MASS-INDEPENDENT MOBILITY LIMIT FOR STRONGLY SCREENED INTERFACE CHARGE

Problem. A thin degenerate electron channel at a semiconductor–oxide interface has g_v equal isotropic valleys. Its electrons are scattered by singly charged centres of areal density N_i at the interface. Find the mobility when the Thomas-Fermi wavenumber is much larger than the Fermi diameter 2k_F. Evaluate it for a model of a 4H-SiC Si-face channel with three equivalent valleys at low temperature.

Result to be shown:

μ₀ = e g_v² / (π² ħ N_i)

Mass, permittivity and electron density are absent from it.

PREMISES AND CONVENTIONS

(a) e > 0, so an electron has charge −e. SI units are used. The channel area is A and the electron density per area is n.

(b) One subband is occupied. Each valley has energy E = ħ²k²/(2m), with k measured from the valley centre. The valleys are equally filled and the spin degeneracy is 2.

(c) Electrons and charged centres lie in one plane, between half-spaces of relative permittivities ε₁ and ε₂. Their mean is ε̄ = (ε₁ + ε₂)/2.

(d) The centres have charge +e or −e and uncorrelated random positions. They scatter elastically, conserve spin and do not transfer electrons between valleys.

(e) k_B T ≪ E_F. Screening is static, linear and of Thomas-Fermi form. Scattering is treated in the Born approximation, and transport by the linearised Boltzmann equation.

STEP 1. DENSITY OF STATES

A filled circle of radius k_F in each valley holds

n = 2g_v · πk_F²/(4π²) = g_v k_F²/(2π), so k_F = √(2πn/g_v).   (1)

Inserting k_F² = 2mE_F/ħ² gives n = g_v m E_F/(πħ²). The total density of states per area is therefore the constant

D = dn/dE_F = g_v m/(πħ²).   (2)

One valley and one spin direction contribute D/(2g_v) = m/(2πħ²).

STEP 2. SCREENED POTENTIAL OF ONE CENTRE

Let φ(q) be the in-plane Fourier component of the electrostatic potential. Away from the plane, Laplace's equation gives φ(q) exp(−q|z|). The jump of the normal displacement equals the total sheet charge σ(q):

ε₀(ε₁ + ε₂) q φ(q) = 2ε₀ε̄ q φ(q) = σ(q).   (3)

Take a centre of charge +e at the origin; its Fourier component is +e. The potential energy of an electron is U = −eφ. At fixed electrochemical potential the local density is D(E_F − U), so the density changes by δn = −DU. This change carries the charge −e δn = +eDU. Equation (3) becomes

−2ε₀ε̄ q U/e = e + eDU.

Solving for U gives

U(q) = −[e²/(2ε₀ε̄)] / (q + q_TF), with q_TF = e²D/(2ε₀ε̄).   (4)

A centre of charge −e reverses the sign of U, which does not affect |U|².

On the Fermi circle, scattering through the angle θ transfers the wavenumber q = 2k_F sin(θ/2), with 0 ≤ θ ≤ 2π. Hence q ≤ 2k_F. For q_TF ≫ 2k_F, q can be dropped from the denominator:

|U| → e²/(2ε₀ε̄ q_TF) = 1/D = πħ²/(g_v m).   (5)

The permittivity has cancelled. Equation (5) also means |δn(q)| = D|U| = 1: the electrons supply one full compensating charge. The more states are available, the weaker the potential needed to do so.

STEP 3. TRANSITION RATE

Between plane waves of the same valley, one centre at position R has the matrix element U(q) exp(−iq·R)/A, apart from the sign of its charge. For q ≠ 0 the cross terms between different centres average to zero, because the positions are random. The N_i A centres then add in |matrix element|², and Fermi's golden rule gives

W(k→k′) = (2π/ħ)(N_i/A)|U(q)|² δ(E − E′).   (6)

STEP 4. RELAXATION TIME

Write the distribution in a weak field 𝐄 as f₀ + g. With force −e𝐄 and velocity v = ħk/m, the linearised Boltzmann equation is

−e(𝐄·v) ∂f₀/∂E = −Σ_k′ W(k→k′)[g(k) − g(k′)].

Try g = eτ(𝐄·v) ∂f₀/∂E, where τ depends on energy alone. The circle is isotropic and W is even in θ. The component of v′ perpendicular to v therefore cancels in the sum, and v′ may be replaced by v cosθ. The trial form solves the equation if

1/τ = Σ_k′ W(k→k′)(1 − cosθ).   (7)

The final states in (7) have the same valley and spin as the initial state. Thus Σ_k′ = A/(4π²) ∫k′dk′ ∫dθ, and ∫k′dk′ δ(E − E′) = m/ħ². This gives

1/τ = [N_i m/(2πħ³)] ∫₀^2π |U(q)|² (1 − cosθ) dθ.   (8)

With the constant |U| = 1/D from (5), the angular integral of (1 − cosθ) is 2π, and

1/τ₀ = N_i m/(ħ³D²) = π²ħN_i/(g_v² m).   (9)

The powers of mass are: m¹ from the final states, and m⁻² from the squared screened potential. The rate is proportional to 1/m.

STEP 5. MOBILITY

The current density is −e times the sum of v g over occupied valleys and spins, per area. For k_B T ≪ E_F, −∂f₀/∂E selects the Fermi circle, where the mean of one squared velocity component is v_F²/2. The conductivity is

σ_c = e²τ D v_F²/2 = e²τ D E_F/m = ne²τ/m,   (10)

because v_F² = 2E_F/m and DE_F = n. The mobility is μ = σ_c/(ne) = eτ/m. Inserting τ₀ from (9) gives

μ₀ = (e/m) · g_v² m/(π²ħN_i) = e g_v²/(π²ħN_i).   (11)

This is the stated result. The mass in τ₀ cancels the mass in eτ/m. The factor g_v² comes from the squared screened potential; the final states add no factor g_v, since scattering stays inside one valley.

STEP 6. FINITE SCREENING WAVENUMBER

Let s = q_TF/(2k_F). Equation (4) gives |U| = (1/D) s/(s + sin(θ/2)). With u = θ/2, equation (8) becomes 1/τ = F(s)/τ₀, where

F(s) = (4/π) ∫₀^π/2 sin²u [s/(s + sin u)]² du.   (12)

Since 0 ≤ sin u ≤ 1, the square bracket lies between s/(s + 1) and 1. The weight (4/π) sin²u integrates to 1. Therefore

μ₀ ≤ μ = μ₀/F(s) ≤ μ₀(1 + 1/s)².   (13)

Both bounds meet as s → ∞, which proves the limit. Expanding (12) to first order in 1/s gives F = 1 − 16/(3πs), and hence μ ≈ μ₀[1 + 16/(3πs)]. Within the premises, (11) is the lower bound of the mobility.

Step 6 is illustrated by plotting μ/μ₀ against s, the only parameter on which this ratio depends. The full result from (12) lies between the two bounds of (13) and falls towards the limit μ₀ as s grows. The first-order expansion runs below the full result at small s and merges with it at large s.

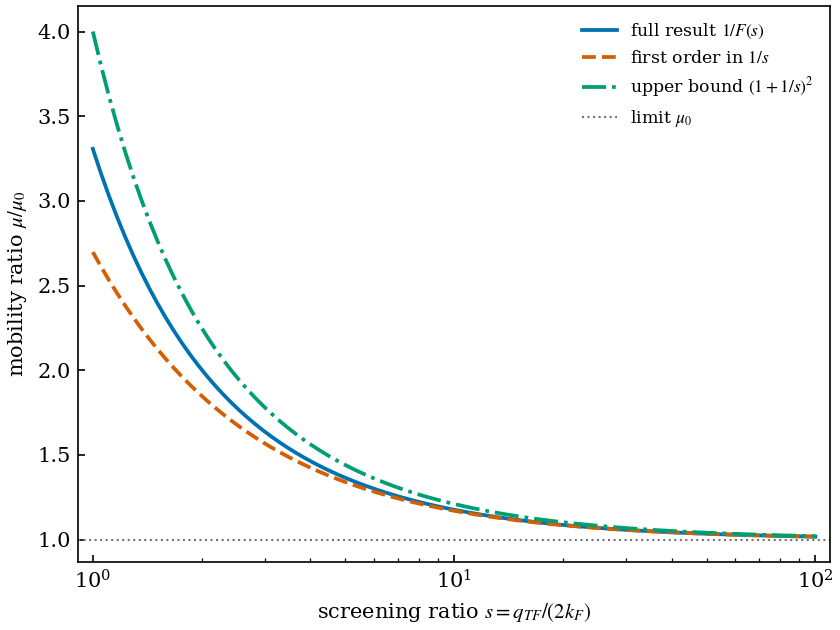

STEP 7. CHECK BY PHASE SHIFTS

The Born approximation can be tested in the limit s → ∞. Restrict the scattering to the s-wave, with phase shift δ₀ at the Fermi energy. There are 2g_v independent spin and valley channels. Friedel's sum rule equates the displaced electron number to the screening charge:

(2g_v/π) δ₀ = ±1, so |δ₀| = π/(2g_v).   (14)

In two dimensions the s-wave differential cross-section, a length per angle, is 2 sin²δ₀/(πk_F). Weighting it with (1 − cosθ) and integrating gives the transport cross-section 4 sin²δ₀/k_F. Multiplication by N_i v_F, with v_F = ħk_F/m, gives

1/τ = (4ħN_i/m) sin²δ₀ and μ = e/{4ħN_i sin²[π/(2g_v)]}.   (15)

For π/(2g_v) ≪ 1, sin δ₀ may be replaced by δ₀, and (15) becomes (11). This confirms the prefactor by a second route. It also identifies (11) as the leading term for large g_v. Mass, permittivity and density are absent from (15) as well. For g_v = 3, sin²(π/6) = 1/4 and (15) reads μ = e/(ħN_i), which is larger than (11) by the factor π²/9 = 1.10.

STEP 8. NUMERICAL ILLUSTRATION

The model channel represents a 4H-SiC Si-face channel by three equal isotropic valleys (assumed g_v = 3), an assumed mass m = 0.4 electron masses and an assumed mean relative permittivity ε̄ = 7. The given conditions are:

T = 1 K
n = 10¹² cm⁻²
N_i = 10¹¹ cm⁻²

First test the conditions.

Fermi wavenumber, from (1): k_F = 0.145 nm⁻¹
Screening wavenumber, from (4): q_TF = 6.48 nm⁻¹
Screening ratio: s = q_TF/(2k_F) = 22.4
Fermi energy: E_F = n/D = 1.99 meV
Thermal energy: k_B T = 0.0862 meV

Both s and E_F/(k_B T) exceed 10, so the channel is strongly screened and degenerate.

The mean free path is ℓ = v_F τ₀. Equations (1) and (9) give k_F ℓ = 2g_v n/(πN_i) = 19.1. This also exceeds 10, so successive collisions are many electron wavelengths/(2π) apart, as the Boltzmann description requires.

Equation (11) now gives

μ₀ = 9e/(π²ħN_i) = 1.39 × 10⁴ cm² V⁻¹ s⁻¹.

The corresponding relaxation time is τ₀ = mμ₀/e = 3.15 ps. It depends on the assumed mass, whereas μ₀ does not.

Keeping the finite s in (12) gives

μ = μ₀/F(s) = 1.49 × 10⁴ cm² V⁻¹ s⁻¹,

which is 7.7 % above the limit. The phase-shift formula (15), which takes s → ∞ but does not use the Born approximation, gives 1.52 × 10⁴ cm² V⁻¹ s⁻¹.

Answer: μ₀ = e g_v²/(π²ħN_i), equal to 1.39 × 10⁴ cm² V⁻¹ s⁻¹ for the model channel. These values belong to the model with its assumed parameters.